# Length, velocity and acceleration forms give three different oscillator strengths for Li⁺ 1s² → 1s2p. Why?

I am computing the oscillator strength of the singlet transition 1s² ¹S → 1s2p ¹P of Li⁺ with screened hydrogenic functions and a fixed nucleus. In atomic units, both electrons of the ground state have the function $e^{-ar}$ with the variational exponent $a=$ 2.6875. In the excited state I use a 1s function with the assumed exponent $q=$ 3 and a 2p function with the assumed exponent $b=$ 1.

The transition dipole can be written with $\mathbf r$, with $\mathbf p$ or with $\nabla V$. I get $f=$ 0.378, 0.466 and 0.598 from the three forms. Which commutators make them equal, which premise fails here, and what changes when the potential is nonlocal?

---

## Answer

The three forms are equal when both states are eigenstates of one Hamiltonian with a local potential. Your two functions are not eigenstates of the Li⁺ Hamiltonian, so the equality has lost its premise. A nonlocal potential changes the velocity operator itself. The six problems below derive these statements and end with your three numbers.

**Conventions.** The states are normalised, $\Delta E=E_f-E_i=\hbar\omega_{fi}>0$, and $\langle A\rangle$ without further marks means $\langle f|A|i\rangle$. The momentum is $\mathbf p=-i\hbar\nabla$. The initial level is nondegenerate, and $\sum_M$ runs over the degenerate components of the final level. The absorption oscillator strength is

$$f_L=\frac{2m\,\Delta E}{3\hbar^2}\sum_M|\langle\mathbf r\rangle|^2 .$$

All matrix elements are taken to be finite, and $H$ is taken to act on the final state to its left without leaving surface terms.

### Problem 1: from length to velocity

*One electron obeys $H=\mathbf p^2/2m+V(\mathbf r)$. Express $\langle\mathbf p\rangle$ through $\langle\mathbf r\rangle$ and find the velocity form of $f$.*

**Solution.** A local potential commutes with $\mathbf r$, so the kinetic energy alone contributes to the commutator. With $[x,p_x]=i\hbar$,

$$[p_x^2,x]=p_x[p_x,x]+[p_x,x]p_x=-2i\hbar p_x ,$$

and therefore

$$[H,\mathbf r]=-\frac{i\hbar}{m}\mathbf p .$$

Take this between the eigenstates. On the left side $H$ gives $E_f$ when it acts to the left and $E_i$ when it acts to the right:

$$\Delta E\,\langle\mathbf r\rangle=-\frac{i\hbar}{m}\langle\mathbf p\rangle
\quad\Longrightarrow\quad
\langle\mathbf p\rangle=i m\omega_{fi}\langle\mathbf r\rangle .$$

Hence $|\langle\mathbf r\rangle|^2=\hbar^2|\langle\mathbf p\rangle|^2/(m\,\Delta E)^2$. Inserted into $f_L$, this gives

$$f_V=\frac{2}{3m\,\Delta E}\sum_M|\langle\mathbf p\rangle|^2=f_L .$$

### Problem 2: acceleration, and more than one electron

*Find the form built on $\nabla V$. Then show that a repulsion which depends on the distances between electrons leaves all three forms intact.*

**Solution.** The kinetic energy commutes with $\mathbf p$. For the potential, the product rule gives

$$[H,\mathbf p]\psi=-i\hbar\left(V\nabla\psi-\nabla(V\psi)\right)=i\hbar(\nabla V)\psi .$$

Between eigenstates this reads $\Delta E\langle\mathbf p\rangle=i\hbar\langle\nabla V\rangle$. With Problem 1,

$$\langle\nabla V\rangle=-i\omega_{fi}\langle\mathbf p\rangle=m\omega_{fi}^2\langle\mathbf r\rangle ,$$

so that

$$f_A=\frac{2\hbar^2}{3m\,\Delta E^3}\sum_M|\langle\nabla V\rangle|^2=f_L .$$

For several electrons let

$$H=\sum_j\left[\frac{\mathbf p_j^2}{2m}+V(\mathbf r_j)\right]+U,\qquad U=\sum_{j<k}w(|\mathbf r_j-\mathbf r_k|),$$

and define $\mathbf R=\sum_j\mathbf r_j$, $\mathbf P=\sum_j\mathbf p_j$ and $\mathbf G=\sum_j\nabla_jV(\mathbf r_j)$.

- $U$ is a function of positions, so $[U,\mathbf R]=0$ and $[H,\mathbf R]=-i\hbar\mathbf P/m$.
- $U$ does not change when all electrons are shifted together, so $\sum_j\nabla_jU=0$. Hence $[U,\mathbf P]=0$ and $[H,\mathbf P]=i\hbar\mathbf G$.

The formulas for $f_L$, $f_V$ and $f_A$ therefore hold with $\mathbf r,\mathbf p,\nabla V$ replaced by $\mathbf R,\mathbf P,\mathbf G$. The acceleration form contains the attraction by the nucleus and no repulsion term.

### Problem 3: the three integrals for 1s → 2p

*From here on, atomic units are used: $\hbar=m=e^2/4\pi\varepsilon_0=1$. Let $V=-Z/r$ and*

$$\phi_a=\sqrt{\frac{a^3}{\pi}}\,e^{-ar},\qquad
\chi_b=\sqrt{\frac{b^5}{\pi}}\,z\,e^{-br}.$$

*Compute the matrix elements of $z$, $p_z$ and $\partial V/\partial z$ for free exponents $a$ and $b$. When do the three forms agree?*

**Solution.** The angular average of $z^2$ is $r^2/3$. With $N=a^{3/2}b^{5/2}$, the length integral is

$$\langle z\rangle=\frac{4N}{3}\int_0^\infty r^4e^{-(a+b)r}\,dr=\frac{32N}{(a+b)^5}.$$

The gradient of the 1s function is $\partial_z\phi_a=-a(z/r)\phi_a$, which lowers the power of $r$ by one:

$$\langle p_z\rangle=i a\,\frac{4N}{3}\int_0^\infty r^3e^{-(a+b)r}\,dr=i\,\frac{8aN}{(a+b)^4}.$$

The potential has the gradient $\partial_zV=Zz/r^3$, so

$$\langle\partial_zV\rangle=Z\,\frac{4N}{3}\int_0^\infty r\,e^{-(a+b)r}\,dr=\frac{4ZN}{3(a+b)^2}.$$

The integrands peak at $r=4/(a+b)$, $3/(a+b)$ and $1/(a+b)$. The length form thus weights the outer part of the functions most, and the acceleration form weights the part near the nucleus most.

Now define two energies by the ratios that eigenstates would have to satisfy:

$$\omega_V=\frac{|\langle p_z\rangle|}{\langle z\rangle}=\frac{a(a+b)}{4},\qquad
\omega_A^2=\frac{\langle\partial_zV\rangle}{\langle z\rangle}=\frac{Z(a+b)^3}{24}.$$

For whatever positive $\Delta E$ is inserted into the formulas,

$$\frac{f_V}{f_L}=\left(\frac{\omega_V}{\Delta E}\right)^2,\qquad
\frac{f_A}{f_L}=\left(\frac{\omega_A}{\Delta E}\right)^4 .$$

The forms agree if and only if $\Delta E=\omega_V=\omega_A$.

*Eigenstates.* For $a=Z$ and $b=Z/2$ both functions are eigenfunctions of $-\nabla^2/2-Z/r$. Then $\omega_V=\omega_A=3Z^2/8$, which is the difference of the eigenvalues $-Z^2/8$ and $-Z^2/2$. The three 2p components contribute equally, so $f=2\Delta E\langle z\rangle^2=2^{13}/3^9=$ 0.4162 in all three forms.

*Agreement does not prove that the functions are eigenfunctions.* Take $a=5Z/6$, $b=5Z/24$ and insert $\Delta E=125Z^2/576$. Then $\omega_V=\omega_A=\Delta E$ and the three forms coincide, although $e^{-5Zr/6}$ is not an eigenfunction for the charge $Z$. Equality is necessary for eigenstates, not sufficient.

### Problem 4: a nonlocal potential

*Add an operator $V_{nl}$ that does not commute with $\mathbf r$. Which operator replaces $\mathbf p/m$? Test the answer on a potential that screens s and p electrons differently.*

**Solution.** In ordinary units the commutator of Problem 1 gains a term:

$$[H,\mathbf r]=-\frac{i\hbar}{m}\mathbf p+[V_{nl},\mathbf r].$$

The velocity operator is $\mathbf v=(i/\hbar)[H,\mathbf r]$, hence

$$\mathbf v=\frac{\mathbf p}{m}+\frac{i}{\hbar}[V_{nl},\mathbf r],\qquad
\langle\mathbf v\rangle=i\omega_{fi}\langle\mathbf r\rangle .$$

The velocity form that equals $f_L$ is now

$$f_V=\frac{2m}{3\,\Delta E}\sum_M|\langle\mathbf v\rangle|^2 .$$

The acceleration operator follows in the same way as $(i/\hbar)[H,\mathbf v]$, with the matrix element $i\omega_{fi}\langle\mathbf v\rangle=-\omega_{fi}^2\langle\mathbf r\rangle$.

*Test.* Back in atomic units, let $P_l$ project on angular momentum $l$ and take

$$H=-\frac{\nabla^2}{2}+V_{nl},\qquad V_{nl}=-\frac{1}{r}\left(a\,P_0+2b\,P_1\right),\qquad a>b .$$

An s electron feels the charge $a$, a p electron the charge $2b$. So $\phi_a$ and $\chi_b$ are eigenfunctions of this one Hamiltonian, with eigenvalues $-a^2/2$ and $-b^2/2$, and $\Delta E=(a^2-b^2)/2$.

Multiplication by $z$ turns the s function into a p function. The charge $2b$ therefore acts after the multiplication and the charge $a$ before it:

$$\langle[V_{nl},z]\rangle=(a-2b)\left\langle\frac{z}{r}\right\rangle=(a-2b)\frac{8N}{(a+b)^4}.$$

Add $i$ times this to $\langle p_z\rangle$ from Problem 3:

$$\langle v_z\rangle=i\,\frac{8N}{(a+b)^4}\,(a+a-2b)=i\,\frac{16N(a-b)}{(a+b)^4}.$$

The length side gives

$$i\,\Delta E\,\langle z\rangle=i\,\frac{a^2-b^2}{2}\cdot\frac{32N}{(a+b)^5}=i\,\frac{16N(a-b)}{(a+b)^4},$$

which is the same. Without the commutator term the velocity form would be off by the factor

$$\left[\frac{a}{2(a-b)}\right]^2 ,$$

which is 1 when both electrons feel the same charge, $a=2b$. For your $a$ and $b$ this factor is 0.634 in the present one-electron model.

### Problem 5: the energies of the two Li⁺ functions

*The Li⁺ Hamiltonian is that of Problem 2 with two electrons, $V=-Z/r$, $Z=3$ and $w=1/r_{12}$. The spatial functions are*

$$\Psi_i=\phi_a(1)\phi_a(2),\qquad
\Psi_f=\frac{1}{\sqrt2}\left[\phi_q(1)\chi_b(2)+\chi_b(1)\phi_q(2)\right].$$

*Both belong to the spin singlet. Find $a$ by minimising the energy, and find $\Delta E$ as the difference of the expectation values of $H$.*

**Solution.** In $\phi_a$ the kinetic energy is $a^2/2$ and $\langle1/r\rangle=a$. The charge density $\phi_a^2$ produces the potential

$$\Phi_a(r)=\frac1r-e^{-2ar}\left(\frac1r+a\right),$$

so the repulsion of the two 1s electrons is

$$4a^3\int_0^\infty r^2e^{-2ar}\,\Phi_a(r)\,dr=a-\frac{3a}{8}=\frac{5a}{8}.$$

The energy of the ground-state function is

$$E_i(a)=a^2-2Za+\frac{5a}{8}.$$

Its derivative vanishes at $a=Z-5/16$, where $E_i=-a^2$. For $Z=3$ this gives $a=$ 2.6875 and $E_i=$ −7.2227 hartree.

In the excited state $\phi_q$ and $\chi_b$ are orthogonal by symmetry. The 2p function has the kinetic energy $b^2/2$ and $\langle1/r\rangle=b/2$. The symmetric spatial function of the singlet brings in the exchange integral $K$ with a plus sign:

$$E_f=\frac{q^2}{2}-Zq+\frac{b^2}{2}-\frac{Zb}{2}+J+K .$$

The direct integral is the average of $\Phi_q$ over the 2p density $\tfrac43b^5r^4e^{-2br}$:

$$J=\frac b2-\frac{b^5(b+3q)}{2(b+q)^5}.$$

For the exchange integral, the product $\phi_q\chi_b$ is proportional to $z$. So the dipole term $r_</r_>^2$ of $1/r_{12}$ survives, with the angular factor $16\pi^2/9$:

$$K=\frac{32q^3b^5}{9}\int_0^\infty r\,e^{-(q+b)r}\int_0^r s^4e^{-(q+b)s}\,ds\,dr=\frac{28\,q^3b^5}{3(q+b)^7}.$$

With the assumed $q=$ 3 and $b=$ 1, $J=$ 0.4951 and $K=$ 0.0154 hartree. This gives $E_f=$ −4.9895 hartree and

$$\Delta E= 2.233\ \text{hartree}= 60.8\ \text{eV}.$$

This is the excitation energy of the model.

### Problem 6: the three oscillator strengths of Li⁺

*Reduce the two-electron matrix elements to those of Problem 3, evaluate $f_L$, $f_V$ and $f_A$, and locate the source of their difference.*

**Solution.** Let $D=d(1)+d(2)$, where $d$ is $z$, $p_z$ or $\partial_zV$. Each of these operators is odd under inversion, so $\langle\phi_q|d|\phi_a\rangle=0$. Also $\langle\chi_b|\phi_a\rangle=0$. In each of the two terms of $D$ one product survives, and

$$\langle\Psi_f|D|\Psi_i\rangle=\sqrt2\,S\,\langle\chi_b|d|\phi_a\rangle,\qquad
S=\langle\phi_q|\phi_a\rangle=\frac{8(aq)^{3/2}}{(a+q)^3}.$$

The factor $\sqrt2$ comes from the two electrons that can be excited. The overlap $S=$ 0.9955 comes from the change of the 1s function of the electron that stays behind.

The three components of the ¹P level contribute equally, which cancels the 3 in the denominators:

$$f_L=4S^2\,\Delta E\,\langle z\rangle^2,\qquad
f_V=\frac{4S^2}{\Delta E}|\langle p_z\rangle|^2,\qquad
f_A=\frac{4S^2}{\Delta E^3}\langle\partial_zV\rangle^2 .$$

| Form | One-electron matrix element, modulus (a.u.) | Peak of the radial integrand (bohr) | $f$ |
|---|---|---|---|
| Length | 0.207 | 1.08 | 0.378 |
| Velocity | 0.512 | 0.814 | 0.466 |
| Acceleration | 1.30 | 0.271 | 0.598 |

These are your three values. The factor $\sqrt2S$ is common to all forms, so the ratios of Problem 3 apply unchanged. Here $\omega_V=$ 2.478 and $\omega_A=$ 2.504 hartree. Both lie above $\Delta E=$ 2.233 hartree, and this puts $f_V$ and $f_A$ above $f_L$.

**Which premise fails.** For normalised functions that need not be eigenfunctions, let $E_i$ and $E_f$ be their energy expectation values. Writing out the commutator gives

$$\Delta E\,\langle\mathbf R\rangle-\langle[H,\mathbf R]\rangle
=\langle\mathbf R\Psi_f|(H-E_i)\Psi_i\rangle-\langle(H-E_f)\Psi_f|\mathbf R\Psi_i\rangle .$$

For eigenstates both terms on the right vanish, and Problem 1 is recovered. Here the $z$ component of the left side is $\sqrt2S\langle z\rangle(\Delta E-\omega_V)$, which is not zero. So at least one of the two functions is not an eigenfunction of $H$. The commutator $[H,\mathbf R]=-i\mathbf P$ itself remains valid.

**No nonlocal correction belongs here.** The Li⁺ Hamiltonian contains the local attraction $-Z/r$ and a repulsion that commutes with $\mathbf R$. Its velocity operator is $\mathbf P/m$. The commutator term of Problem 4 belongs to the Hamiltonian with $l$-dependent screening, which has a different excitation energy.

**What the inserted energy does.** With the functions held fixed, $f_L\propto\Delta E$, $f_V\propto\Delta E^{-1}$ and $f_A\propto\Delta E^{-3}$. The geometric mean of the first two is free of $\Delta E$:

$$\sqrt{f_Lf_V}=4S^2\langle z\rangle|\langle p_z\rangle|= 0.420.$$

Setting $\Delta E=\omega_V$ would make $f_L$ and $f_V$ both equal to this number. Since $\omega_A\neq\omega_V$, the acceleration form would still differ. No single choice of $\Delta E$ brings all three forms together for these functions.

The three curves cross in pairs at three different energies, so they have no common point. They show $f_L$, $f_V$ and $f_A$ of Li⁺ against the inserted $\Delta E$, with the exponents held at $a=$ 2.6875, $q=$ 3 and $b=$ 1. The vertical line marks the model's own $\Delta E=$ 2.233 hartree, which lies below all three crossings and gives the three values in the table.

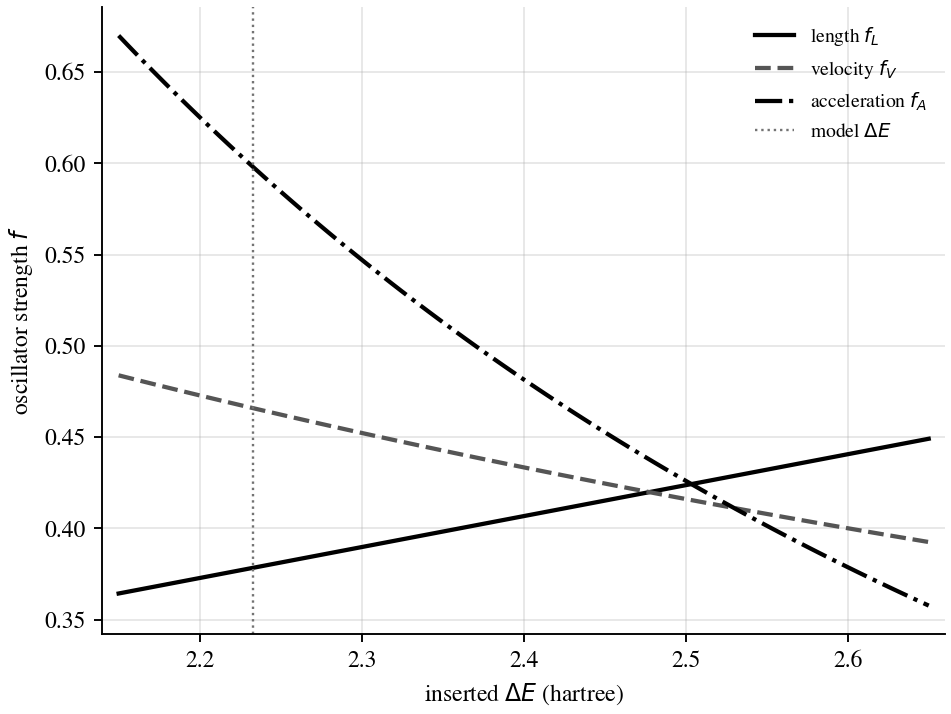

